Appendix A. Density of states and carrier density of Dirac electrons in graphene

A.1 Model, conventions and result

The electrons are independent. Near one valley of monolayer graphene they obey the Hamiltonian

H = v(σ_x p_x + σ_y p_y), (A1)

where v is the band velocity, p is the momentum measured from the valley point, and the Pauli matrices σ act on the two sublattice amplitudes. The second valley has H′ = v(−σ_x p_x + σ_y p_y) = σ_y H σ_y, which is unitarily equivalent to H and has the same spectrum. Two valleys and two spin directions make every level of H fourfold.

Energies E are measured from the Dirac point. The elementary charge e is positive, so an electron carries −e. The density of states g(E) counts states per energy and per area, with spin and valley included. N(E) is the number of states per area between 0 and E > 0, so g = dN/dE. The density of electrons at E > 0 is n, and the density of empty states at E < 0 is p.

Because σ_z H σ_z = −H, the spectrum is symmetric and g(−E) = g(E). With chemical potential μ and temperature T, Fermi–Dirac statistics gives

n = ∫₀^∞ g(E) dE / [exp((E − μ)/k_BT) + 1],
p = ∫₀^∞ g(E) dE / [exp((E + μ)/k_BT) + 1]. (A2)

As μ rises, n increases and p decreases. They are equal at μ = 0, which is therefore the condition of neutrality.

The results to be derived are

g(E) = 2|E|/(πħ²v²), (A3)
n = k_F²/π and E_F = ħv√(πn) at T = 0 with E_F > 0, (A4)
n = p = (π/6)(k_BT/ħv)² at neutrality. (A5)

For E_F < 0 the symmetry of the spectrum gives (A4) with p in place of n and |E_F| in place of E_F.

A.2 First derivation: counting plane waves

Take a square sheet of side L with periodic boundary conditions. The plane waves exp(i k·r) have wave vectors on a square lattice of spacing 2π/L. On such a wave H becomes the matrix ħv(σ_x k_x + σ_y k_y). Its square is ħ²v²k² times the unit matrix and its trace is zero, so its two eigenvalues are

E = ±ħvk. (A6)

Each k ≠ 0 thus supplies one state at positive energy per spin and valley.

Assign to each lattice point the cell of area (2π/L)² centred on it. The cells of the points with |k| < K cover the disc of area πK², apart from an edge strip whose width is proportional to 1/L. The strip's share of the area vanishes as L → ∞. The number of points is then πK²L²/(4π²) to leading order. Division by L² and multiplication by 4 give the density of states inside the disc,

4 × K²/(4π) = K²/π. (A7)

At T = 0 the states up to K = k_F are filled, hence n = k_F²/π. With E_F = ħvk_F this is E_F = ħv√(πn), which proves (A4).

Setting K = E/(ħv) in (A7) gives N(E) = E²/(πħ²v²). Its derivative is 2E/(πħ²v²) for E > 0, and the symmetry of the spectrum extends it to (A3).

At neutrality, put μ = 0 and x = E/k_BT in (A2):

n = p = (2/π)(k_BT/ħv)² ∫₀^∞ x dx/(e^x + 1). (A8)

For x > 0 the geometric series gives 1/(e^x + 1) = Σ_{j≥1} (−1)^(j+1) e^(−jx). Since ∫₀^∞ x e^(−jx) dx = 1/j², the integral is

1 − 1/4 + 1/9 − 1/16 + … = π²/12. (A9)

The product (2/π)(π²/12) = π/6 yields (A5).

A.3 Second derivation: Landau levels in a vanishing field

Let an auxiliary uniform magnetic field B > 0 along z act on the orbital motion alone. The momentum p is replaced by π = p + eA, where ∂_xA_y − ∂_yA_x = B. Define the length ℓ by ℓ² = ħ/(eB). Then

[π_x, π_y] = −iħeB = −iħ²/ℓ². (A10)

The operator a = (ℓ/√2ħ)(π_x − iπ_y) therefore satisfies [a, a†] = 1. In the sublattice basis, H has zero diagonal elements and the off-diagonal elements (√2ħv/ℓ)a and (√2ħv/ℓ)a†. Its square is diagonal:

H² = (2ħ²v²/ℓ²) diag(aa†, a†a). (A11)

The spectrum of a†a is 0, 1, 2, …, and that of aa† = a†a + 1 is 1, 2, 3, …. A value N ≥ 1 occurs twice in H², and σ_z turns a state of energy E into one of energy −E. The levels are thus

E = ±(ħv/ℓ)√(2N) for N ≥ 1, and E = 0 for N = 0. (A12)

The number of orbits per area follows from the guiding centre,

X = x − π_y/(eB), Y = y + π_x/(eB). (A13)

Both X and Y commute with π_x and π_y, and [X, Y] = iℓ². Hence b = (X + iY)/(√2ℓ) satisfies [b, b†] = 1, and

X² + Y² = ℓ²(2b†b + 1), with eigenvalues ℓ²(2m + 1), m = 0, 1, 2, …. (A14)

The two oscillators a and b together generate x, y, p_x and p_y, so each pair of their quantum numbers labels one orbital state. The number of guiding-centre states with X² + Y² < R² is R²/(2ℓ²) to leading order for large R. Division by πR² gives 1/(2πℓ²) per area. With spin and valley, each level in (A12) holds 4/(2πℓ²) = 2/(πℓ²) states per area.

The levels with 0 < E_N ≤ E are those with 1 ≤ N ≤ E²ℓ²/(2ħ²v²). Rounding this limit down to an integer changes the count per area by less than 2/(πℓ²). Half of the zero level is assigned to each band, which adds 1/(πℓ²). Both amounts vanish as B → 0, where ℓ → ∞, and

N(E) = (2/(πℓ²)) × E²ℓ²/(2ħ²v²) = E²/(πħ²v²). (A15)

The field has cancelled. Differentiation and symmetry give (A3). Filling the states up to E_F at T = 0 gives n = E_F²/(πħ²v²), that is, E_F = ħv√(πn). With k_F defined by E_F = ħvk_F, this is n = k_F²/π, and (A4) is recovered.

The plot below shows the count N(E), with half of the zero level included, for ℓ = ℓ₀ and for ℓ = 2ℓ₀, that is, at a quarter of the field, where ℓ₀ is a fixed reference length. Both staircases straddle the parabola (A15), and the steps shrink as the field is lowered.

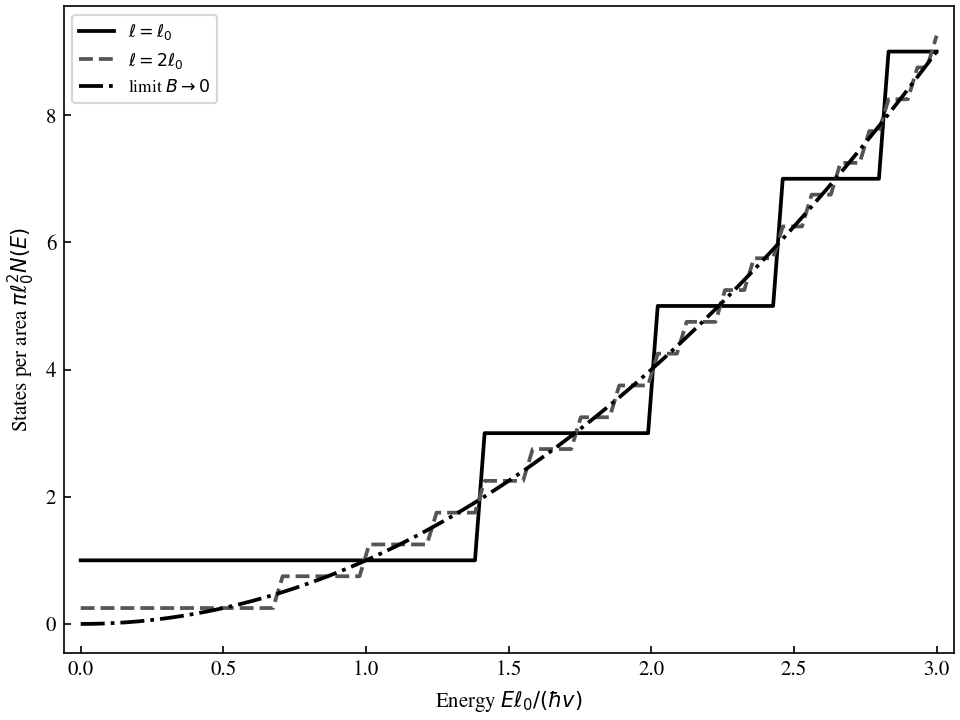

For neutrality at T > 0, define s = 2(ħv/(ℓk_BT))². At μ = 0 the level N has E_N/k_BT = √(Ns), and the zero level is half occupied. The electron density is

n = (1/π)(k_BT/ħv)² × s[1/4 + Σ_{N≥1} 1/(exp(√(Ns)) + 1)]. (A16)

The summand decreases with N, so s times the sum differs from the integral of 1/(exp(√u) + 1) over u from 0 to ∞ by at most s/2. As B → 0, s → 0 and

n = (1/π)(k_BT/ħv)² ∫₀^∞ du/(exp(√u) + 1). (A17)

With u = x² the integral becomes 2∫₀^∞ x dx/(e^x + 1). Now use

1/(e^x + 1) = 1/(e^x − 1) − 2/(e^(2x) − 1). (A18)

Let J = ∫₀^∞ x dx/(e^x − 1) = Σ_{j≥1} 1/j² = π²/6. The last term of (A18) contributes −J/2, so the integral in (A17) is 2(J − J/2) = J = π²/6. This gives n = (π/6)(k_BT/ħv)², and p = n by symmetry, as in (A5).

A.4 Application to a back-gated sheet

Consider a model of graphene on 300 nm of SiO₂ with a metal gate at V = 50 V relative to the grounded sheet. The assumed parameters are a band velocity v = 10⁶ m/s and a relative oxide permittivity ε_r = 3.9. The sheet is neutral at V = 0, and the gate and the sheet carry all the charge.

At T = 0 the energy eV is the sum of the band filling E_F and the electrostatic energy across the oxide of thickness d:

eV = ħv√(πn) + e²nd/(ε_rε₀). (A19)

Define n_C = ε_rε₀V/(ed), E_C = ħv√(πn_C) and r = E_C/(eV). With y = √(n/n_C), equation (A19) reads y² + ry − 1 = 0. Its positive root gives

n = n_C[√(1 + r²/4) − r/2]². (A20)

The model values are n_C = 3.592 × 10¹² cm⁻² and n = 3.576 × 10¹² cm⁻². The filling of the Dirac band lowers the density by 0.44 percent relative to n_C. From (A4), k_F = 0.335 nm⁻¹ and E_F = 0.221 eV. From (A3), g(E_F) = 3.24 × 10¹³ eV⁻¹ cm⁻².

At V = 0 and T = 300 K, (A5) gives n = p = 8.08 × 10¹⁰ cm⁻². The gated density at T = 0 is 44 times this value.

A.5 What each derivation assumes

Both derivations assume independent electrons, the Hamiltonian (A1) with one velocity, and fourfold degeneracy. Both use the Hamiltonian (A1) at every energy that contributes, and (A5) extends the energy integrals to infinity. Equation (A5) also assumes thermal equilibrium and neutrality.

The first derivation assumes a translationally invariant sheet with periodic boundary conditions and takes L → ∞. It obtains the density of states from the area of a disc in k space and the dispersion (A6).

The second derivation assumes that the density of states without a field is the limit B → 0 of that in a uniform field, with the area made infinite first. It leaves out the coupling of the field to the spin. It obtains the density of states from the commutators of π, X and Y, without plane waves or a dispersion relation.

The application adds the assumptions of (A19): a planar capacitor, neutrality at V = 0, no other charges, and T = 0 for the gated sheet.